\section{Ratio estimators: inferring bias from run length}

A diffusion Monte Carlo (DMC) calculation for a silicon simulation cell yields block weights $b_j$ and weighted energies $a_j$, the latter being sums of weight times local energy measured from a fixed reference. With $A=\langle a_j\rangle$ and $B=\langle b_j\rangle$, the energy $R=A/B$ is estimated from $M$ blocks by $r_M=\bar a/\bar b$.

\subsection*{Data}

These values were made for the exercise and rounded. At each length $M_k$, $K_k$ independent equilibrated runs gave ratios with sample mean $y_k$ and standard deviation $s_k$.

\begin{center}
\begin{tabular}{ccccc}
$k$ & $M_k$ & $K_k$ & $y_k$ (meV) & $s_k$ (meV)\\ \hline
1 & 20 & 40000 & $-10.76$ & 13.46\\
2 & 80 & 10000 & $-11.74$ & 6.72
\end{tabular}
\end{center}

Infer $R$, the bias coefficient $\beta$ and the noise amplitude $\sigma$ defined below, with standard errors.

\subsection*{Model}

Let the blocks be stationary with absolutely summable covariances, and let $b_j\ge b_{\min}>0$. Define $d_j=a_j-Rb_j$, so $\langle d_j\rangle=0$, and $\eta=\bar b/B-1$. Assume that $\langle\bar d^4\rangle$ and $\langle\eta^4\rangle$ are $O(M^{-2})$. Then
\begin{equation}
r_M-R=\frac{\bar d}{\bar b}=\frac{\bar d}{B}\left(1-\eta+\frac{\eta^2}{1+\eta}\right).
\end{equation}
For $x,y\in\{a,b,d\}$, stationarity gives
\begin{equation}
M\,\mathrm{cov}(\bar x,\bar y)=\sum_{|t|<M}\left(1-\frac{|t|}{M}\right)\mathrm{cov}(x_0,y_t)\to C_{xy}=\sum_{t=-\infty}^{\infty}\mathrm{cov}(x_0,y_t).
\end{equation}
By the Cauchy--Schwarz inequality, the last term of the expansion contributes $O(M^{-3/2})$ to the mean. The terms beyond $\bar d/B$ have second moment $O(M^{-2})$. Hence
\begin{align}
\langle r_M\rangle-R&=\frac{\beta}{M}+o(M^{-1}), & \beta&=-\frac{C_{db}}{B^2}=\frac{RC_{bb}-C_{ab}}{B^2},\\
\mathrm{var}(r_M)&=\frac{\sigma^2}{M}+o(M^{-1}), & \sigma^2&=\frac{C_{dd}}{B^2}.
\end{align}
For $\sigma>0$, the leading ratio of bias to standard error is $|\beta|/(\sigma\sqrt M)$.

\subsection*{Inversion}

Keeping the leading terms, $y_k=R+\beta/M_k$ gives
\begin{equation}
R=\frac{M_2y_2-M_1y_1}{M_2-M_1},\qquad
\beta=\frac{M_1M_2(y_1-y_2)}{M_2-M_1}.
\end{equation}
The two scatters are combined as $\sigma^2=(M_1s_1^2+M_2s_2^2)/2$.

The means have independent standard errors $u_k=s_k/\sqrt{K_k}$. Linear propagation gives
\begin{equation}
u_R=\frac{\sqrt{M_1^2u_1^2+M_2^2u_2^2}}{M_2-M_1},\qquad
u_\beta=\frac{M_1M_2\sqrt{u_1^2+u_2^2}}{M_2-M_1}.
\end{equation}
If the run ratios are Gaussian, $\mathrm{var}(s_k^2)=2(\sigma^2/M_k)^2/(K_k-1)$, so to first order
\begin{equation}
u_\sigma=\frac{\sigma}{2\sqrt2}\sqrt{\frac1{K_1-1}+\frac1{K_2-1}}.
\end{equation}

\subsection*{Result}

\begin{align}
R&=(-12.07\pm0.09)\ \mathrm{meV},\\
\beta&=(26.1\pm2.5)\ \mathrm{meV},\\
\sigma&=(60.15\pm0.24)\ \mathrm{meV}.
\end{align}
Rounding each tabulated energy by at most $h=0.005$ meV adds shifts of at most $(M_1+M_2)h/(M_2-M_1)=0.0083$ meV in $R$ and $2M_1M_2h/(M_2-M_1)=0.27$ meV in $\beta$. To first order, the shift in $\sigma$ is at most $(M_1s_1+M_2s_2)h/(2\sigma)=0.034$ meV.

The inferred $\beta$ exceeds five standard errors. Its positive sign means $C_{db}<0$: weights and residuals are anticorrelated in the integrated sense. The bias is 0.097 of the standard error of one run at $M_1$ and 0.049 at $M_2$; fourfold length halves this ratio.

Inverse run length $1/M$ is varied in the plot of the leading-order mean $R+\beta/M$, with $R=-12.07$ meV and $\beta=26.1$ meV held fixed; the outer curves lie one standard error away, propagated from $u_1$ and $u_2$. The line passes through both sample means by construction and meets the level $R$ at $1/M=0$, its height above that level being the bias. The band is wider at this intercept than at either sample mean, which is the cost of extrapolating to infinite run length.

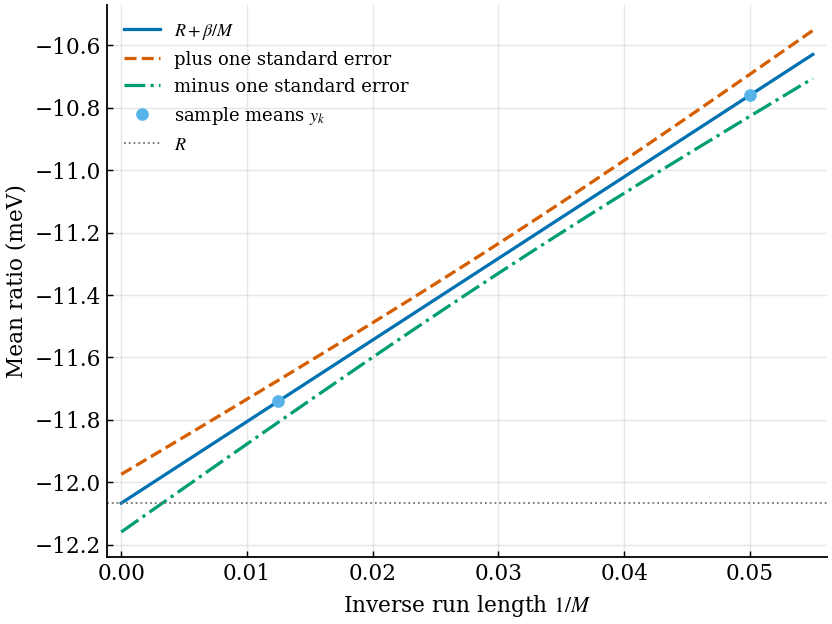

